# Exact period of a ring of threshold-switched RC inverters

**The statement under comment.** An odd number $N\ge 3$ of identical inverters is closed into a ring. Each inverter switches at half the supply voltage and drives its output node through a resistance $R$ into a capacitance $C$. With a single switching front in the ring, the period is

$$T=2N\,RC\,\ln x,\qquad x^N-2x^{N-1}+1=0,\quad x>1 .$$

For $N=3$ the number $x$ is the golden ratio. For $N\to\infty$ it tends to 2, and the delay per stage tends to $RC\ln 2$. The comments below take the phrases of this statement in turn.

## Comments on the premises

**"Switches at half the supply."** Let $V_i$ be the voltage of node $i$, with $i$ counted modulo $N$, and let inverter $i$ have node $i-1$ as its input and node $i$ as its output. The premises on each inverter are these:

- If $V_{i-1}<V_{DD}/2$, the output is connected through $R$ to $V_{DD}$. If $V_{i-1}>V_{DD}/2$, it is connected through the same $R$ to ground.
- The connection changes at the instant when the input crosses $V_{DD}/2$.
- The capacitance $C$ from node $i$ to ground is constant, and the input of the next inverter draws no further current.

Kirchhoff's current law at node $i$ then reads $C\,\dot V_i=(V_{\text{target}}-V_i)/R$, where $V_{\text{target}}$ is $V_{DD}$ or 0.

**"Half the supply" as the zero of voltage.** Put $\tau=RC$ and $u_i=2V_i/V_{DD}-1$. The rails become $u=\pm1$ and the threshold becomes $u=0$. Write $s_i=\pm1$ for the sign of $u_i$. An inverter pulls its output towards the rail opposite to its input, so

$$\tau\,\dot u_i=-s_{i-1}-u_i .\tag{1}$$

The supply voltage has dropped out. The one remaining dimensional constant is $\tau$, so every time in the problem is $\tau$ times a pure number that depends on $N$ and on the starting state.

**"An odd number."** Call inverter $i$ *settled* if $s_i=-s_{i-1}$ and *in conflict* if $s_i=s_{i-1}$. In the product of all $s_is_{i-1}$ around the ring each sign occurs twice, so

$$\prod_{i=1}^{N}s_is_{i-1}=\prod_{i=1}^{N}s_i^2=1 .$$

A settled inverter contributes $-1$ and one in conflict contributes $+1$. The number of settled inverters is therefore even. Since $N$ is odd, the number in conflict is odd, hence at least one. The ring has no state in which every inverter is settled.

**"A single switching front."** This is a premise about the starting state: exactly one inverter is in conflict, no node sits at $u=0$, and all nodes lie between the rails. It has to be shown that the ring preserves it.

By (1), a settled node is pulled towards the rail on its own side of the threshold. It moves away from zero, or stays at the rail, and does not cross. The node in conflict is pulled towards the opposite rail and reaches $u=0$ after a finite time. Let this be node $i$. When it crosses, $s_i$ changes sign, which has two effects:

- Inverter $i$ becomes settled.
- Inverter $i+1$, which was settled, comes into conflict, because its input has changed and its output has not yet.

No other inverter sees a change. There is again exactly one inverter in conflict, and it is the next one along the ring. The crossings thus occur in the order of the nodes, one at a time.

## Comments on the delay

**"The delay of a stage."** The delay is counted from the threshold crossing of the input to the threshold crossing of the output. Number the crossings $n=1,2,3,\dots$ in order of time, let $t_n$ be their instants, and label the nodes so that crossing $n$ takes place at node $n$ modulo $N$. The delay of the stage that makes crossing $n$ is $t_n-t_{n-1}$. It is convenient to use

$$x_n=e^{(t_n-t_{n-1})/\tau} .$$

**"Not simply $RC\ln2$."** Suppose that the input crosses when the output is at distance $a$ from the threshold, with $0<a\le1$. Take the case of a rising output; the falling one follows by reversing all signs. With time $t$ counted from the input crossing, (1) reads $\tau\dot u=1-u$ with $u(0)=-a$. Its solution is

$$u(t)=1-(1+a)\,e^{-t/\tau}.$$

It vanishes when $e^{t/\tau}=1+a$, so

$$x_n=1+a .\tag{2}$$

The delay equals $\tau\ln2$ if the output starts at the rail, $a=1$. If the output has not reached the rail, it has less far to go and the delay is shorter. The question is therefore how far the output got, and that depends on the preceding delays.

**"How far the output got."** Let $n\ge N+1$, so that the node of crossing $n$ has crossed before, at $t_{n-N}$. From that instant its inverter was settled, and it stayed settled until its input crossed at $t_{n-1}$. During this interval the node moved from 0 towards its rail, so its distance from the threshold at the end was

$$a=1-e^{-(t_{n-1}-t_{n-N})/\tau}.$$

The interval is a sum of $N-1$ successive delays:

$$t_{n-1}-t_{n-N}=\sum_{j=1}^{N-1}\left(t_{n-j}-t_{n-j-1}\right).$$

Its exponential is a product, and (2) becomes

$$x_n=2-\frac{1}{x_{n-1}\,x_{n-2}\cdots x_{n-N+1}} .\tag{3}$$

No periodicity has been assumed here. From the second round on, equation (3) gives each delay from the $N-1$ delays before it, whether or not these are equal.

**"Where the polynomial comes from."** If all delays are equal, $x_n=x$, equation (3) becomes

$$x=2-x^{-(N-1)} .\tag{4}$$

Multiplication by $x^{N-1}$ gives $x^N-2x^{N-1}+1=0$.

**"$x>1$."** The value $x=1$ also solves the polynomial, but it would mean zero delay. To find the remaining positive solutions, take a real number $p>1$ and define, for $s\ge1$,

$$g_p(s)=s+s^{1-p}-2 .$$

Equation (4) is $g_N(x)=0$. The function has $g_p(1)=0$, $g_p'(1)=2-p$ and $g_p''(s)=p(p-1)s^{-p-1}>0$, so it is strictly convex.

For $p>2$ it starts from zero with negative slope, and $g_p(2)=2^{1-p}>0$. By convexity it has exactly one zero beyond 1, and this zero lies between 1 and 2. The function is negative between 1 and the zero and positive beyond it. For $p\le2$ the slope is non-negative at 1 and grows, so there is no zero beyond 1.

With $p=N\ge3$ the condition $x>1$ therefore selects one number. Call it $x_*$.

## Comments on the period

**"The orbit exists."** Equal delays must belong to an actual state of the ring. Consider the instant at which one node has just crossed. Let the node that crossed $j$ delays earlier have distance $1-x_*^{-j}$ from the threshold, for $j=0,1,\dots,N-1$, and let the signs alternate from each node to the one before it.

The node with $j=N-1$ is the next one along the ring from the node with $j=0$. Its sign differs from that of the latter by the factor $(-1)^{N-1}=1$, so its inverter is the one in conflict. By (2) and (4) its delay factor is $1+1-x_*^{-(N-1)}=x_*$.

During this delay, a node with $j<N-1$ approaches its rail, and its distance from that rail shrinks from $x_*^{-j}$ to $x_*^{-(j+1)}$. This is the prescribed value for a node that crossed $j+1$ delays ago. The node in conflict arrives at zero and takes the place $j=0$. The pattern has moved on by one node, and it repeats itself indefinitely.

**"Why $2N$ and not $N$."** After $N$ crossings the front has gone round once, and every node has changed sign once. The voltages $u_i$ are then the negatives of what they were. A second round restores them. A shorter period is impossible, because successive crossings of the same node go in opposite directions, so a full period contains at least two of them. These are separated by $N$ delays each, whence

$$T=2N\,\tau\ln x_* .\tag{5}$$

**"The period", whatever the starting voltages.** Equation (5) describes one orbit. It remains to show that every start with a single front leads to the same delays. Write

$$f(s)=2-s^{-(N-1)} ,$$

so that $f(s)-s=-g_N(s)$. Hence $f(s)>s$ for $1<s<x_*$ and $f(s)<s$ for $s>x_*$. The function $f$ increases with $s$, and the right-hand side of (3) increases with each of its arguments.

The factors $x_2,\dots,x_N$ of the first round follow from (2) with some $a>0$, since no node started at the threshold and settled nodes do not approach it. They are finite and greater than 1. Let $m$ be the smallest number among $x_2,\dots,x_N$ and $x_*$, so that $1<m\le x_*$.

By (3), the next factor is at least $f(m)$, and $f(m)\ge m$. The following factors therefore also have only arguments of at least $m$, and they too are at least $f(m)$. After $N-1$ steps, all arguments are at least $f(m)$, and the same reasoning gives the bound $f(f(m))$, and so on. These bounds increase and do not exceed $f(x_*)=x_*$. They converge, and by continuity their limit is a fixed point of $f$ between $m$ and $x_*$. The one such point is $x_*$.

The same argument with the largest number $M$ among $x_2,\dots,x_N$ and $x_*$ gives upper bounds that decrease to $x_*$. Hence

$$x_n\to x_*\qquad(n\to\infty),$$

and the time for two rounds of the front tends to (5).

**"The swing comes for free."** On the periodic orbit, each node turns round when its input crosses, at distance $a=x_*-1$ from the threshold by (2). In volts, the node moves between $(1-x_*/2)V_{DD}$ and $(x_*/2)V_{DD}$, a swing of $(x_*-1)V_{DD}$.

A second route confirms this. Each node is driven by a square wave of half-period $T/2$. A rise from $-a$ to $a$ in this time requires $a=1-(1+a)e^{-T/2\tau}$, so

$$a=\frac{1-e^{-T/2\tau}}{1+e^{-T/2\tau}}=\tanh\frac{T}{4\tau}.$$

With (5), $e^{-T/2\tau}=x_*^{-N}$. Equation (4) in the form $x_*(1+x_*^{-N})=2$ then turns $1+a=2/(1+x_*^{-N})$ into $1+a=x_*$, as before.

## Comments on the special cases

**"The golden ratio."** The unwanted root $x=1$ can be divided out. The geometric sum $(x-1)\sum_{j=0}^{N-2}x^j=x^{N-1}-1$ gives

$$x^N-2x^{N-1}+1=(x-1)\left(x^{N-1}-\sum_{j=0}^{N-2}x^j\right).$$

For $N=3$ the second factor is $x^2-x-1$, and its positive root is $\varphi=(1+\sqrt5)/2$. The period of the three-stage ring is therefore $6\tau\ln\varphi$, which is 2.887 $RC$.

**"$x$ tends to 2."** Write $x_N$ for the solution $x_*$ that belongs to $N$ stages; the delay factors of (3) no longer appear. For fixed $s>1$ the term $s^{1-N}$ falls as $N$ grows, so $g_{N+2}(x_N)<g_N(x_N)=0$. The zero of $g_{N+2}$ therefore lies beyond $x_N$. The solutions increase with $N$, and $x_N\ge\varphi$ for all odd $N\ge3$.

The distance from 2 follows from (4). Put $y=1-x_N/2$, so that $x_N=2(1-y)$ and $2y=x_N^{1-N}$. This gives

$$y\,(1-y)^{N-1}=2^{-N},\qquad 0<y\le\tfrac12\varphi^{1-N}.$$

**"How fast the delay tends to $RC\ln2$."** The shortfall of the logarithm is $\ln2-\ln x_N=-\ln(1-y)$. For a lower bound, use $-\ln(1-y)>y$ and $y>y(1-y)^{N-1}=2^{-N}$.

For an upper bound, use $-\ln(1-y)<y/(1-y)$. The right-hand side equals $2^{-N}/(1-y)^N$, and Bernoulli's inequality gives $(1-y)^N\ge1-Ny$. With the bound on $y$, put

$$b_N=\tfrac12N\varphi^{1-N}\ge Ny .$$

Since $\varphi^2=\varphi+1>5/2$, one has $b_3=3/(2\varphi^2)<3/5$. Moreover $b_{N+2}/b_N=(1+2/N)/\varphi^2<2/3$, so $b_N<1$ for all odd $N\ge3$ and $b_N\to0$. Together,

$$2^{-N}<\ln2-\ln x_N<\frac{2^{-N}}{1-b_N}.\tag{6}$$

The shortfall thus approaches $2^{-N}$ in ratio. Each pair of added stages divides it by a factor that tends to 4. Even the whole period approaches $2N\tau\ln2$ in absolute terms, since $N2^{-N}\to0$.

**"A single front" once more.** The same ring can have other periods if the premise is dropped. Let $k$ be odd, and look for an orbit on which each node reverses after equal times $H$, with stage delay $d<H$. Let every node repeat the inverted waveform of the node before it, later by $d$.

After $N$ stages the waveform must fit onto itself. The inversions give a factor $(-1)^N=-1$, and a shift by $Nd=kH$ gives $(-1)^k=-1$, so the ring closes. Between its own crossing and the next crossing of its input, a node has the time $H-d$. With $x=e^{d/\tau}$ and $p=N/k$, equation (2) now gives

$$x=2-x^{-(p-1)},\qquad T_k=2H=2p\,\tau\ln x .\tag{7}$$

This is $g_p(x)=0$, which has a solution $x>1$ if and only if $N/k>2$. Each inverter is in conflict for a time $d$ out of every $H$, so on average $Nd/H=k$ inverters are in conflict. The case $k=1$ is (5). For $k=3$, such orbits exist from $N=7$ on. The number of fronts is therefore a necessary part of the statement.

The plot below shows the stage delay $d/\tau=\ln x$ from (7) against the number of stages per front, $N/k$, drawn as a continuous variable; the marked points are actual rings. The delay falls towards zero as $N/k$ comes down to 2, and it flattens out towards $\ln2$ when the fronts are far apart. With seven stages, one front gives a delay close to this limit, whereas three fronts reduce it to 0.25 $\tau$.

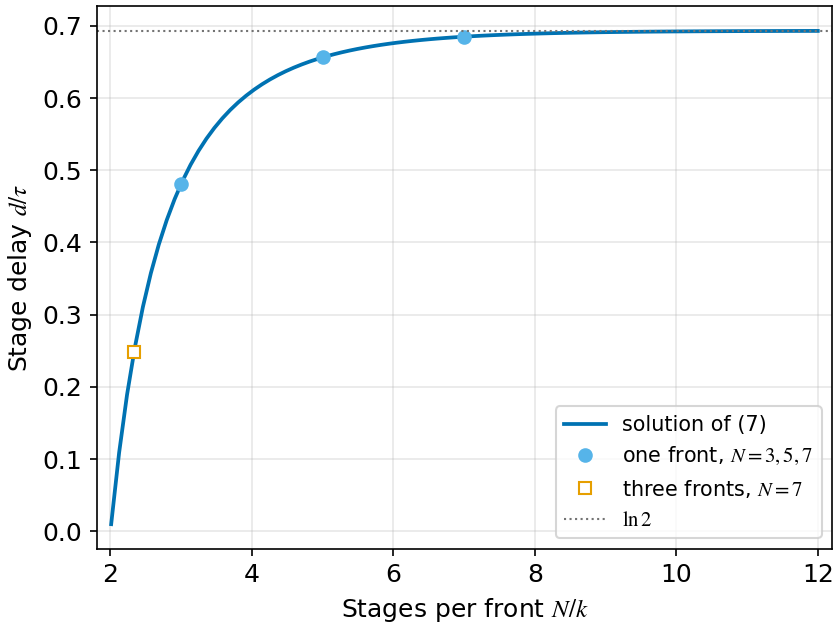

## Numerical illustration: a ring of 101 stages as a check of the $\ln2$ limit

Take a model CMOS ring of 101 stages with equal pull-up and pull-down resistance, midpoint threshold and an assumed time constant $RC$ of 20 ps. One front circulates. The solution of (4) and the period (5) give:

| quantity | value |
|---|---|
| period $T$ | 2.800 ns |
| frequency $1/T$ | 0.357 GHz |
| delay per stage $T/2N$ | 13.86 ps |
| $T/(2N\,RC)$ | 0.693147 |
| $\ln2$ | 0.693147 |

The last two rows agree in all printed figures. Their difference follows from (6): relative to $\ln2$ it is 5.69 × 10⁻³¹, and the upper and lower bounds coincide to the figures shown.

A much shorter ring would meet a moderate demand. If the delay per stage is to lie within a relative tolerance of 10⁻⁶ of $RC\ln2$, a ring of 21 stages suffices and one of 19 stages does not. For comparison, three stages with the same $RC$ have a delay of 9.62 ps each, against the limit of 13.9 ps.

The check also needs the right number of fronts. With three evenly spaced fronts in the ring of 101 stages, (7) gives a period of 0.933 ns. Division by $2N$ would then yield 4.62 ps, although the stage delay is 13.9 ps. With one front, $T/2N$ is the stage delay, and in this model it reproduces $RC\ln2$ within the bounds (6).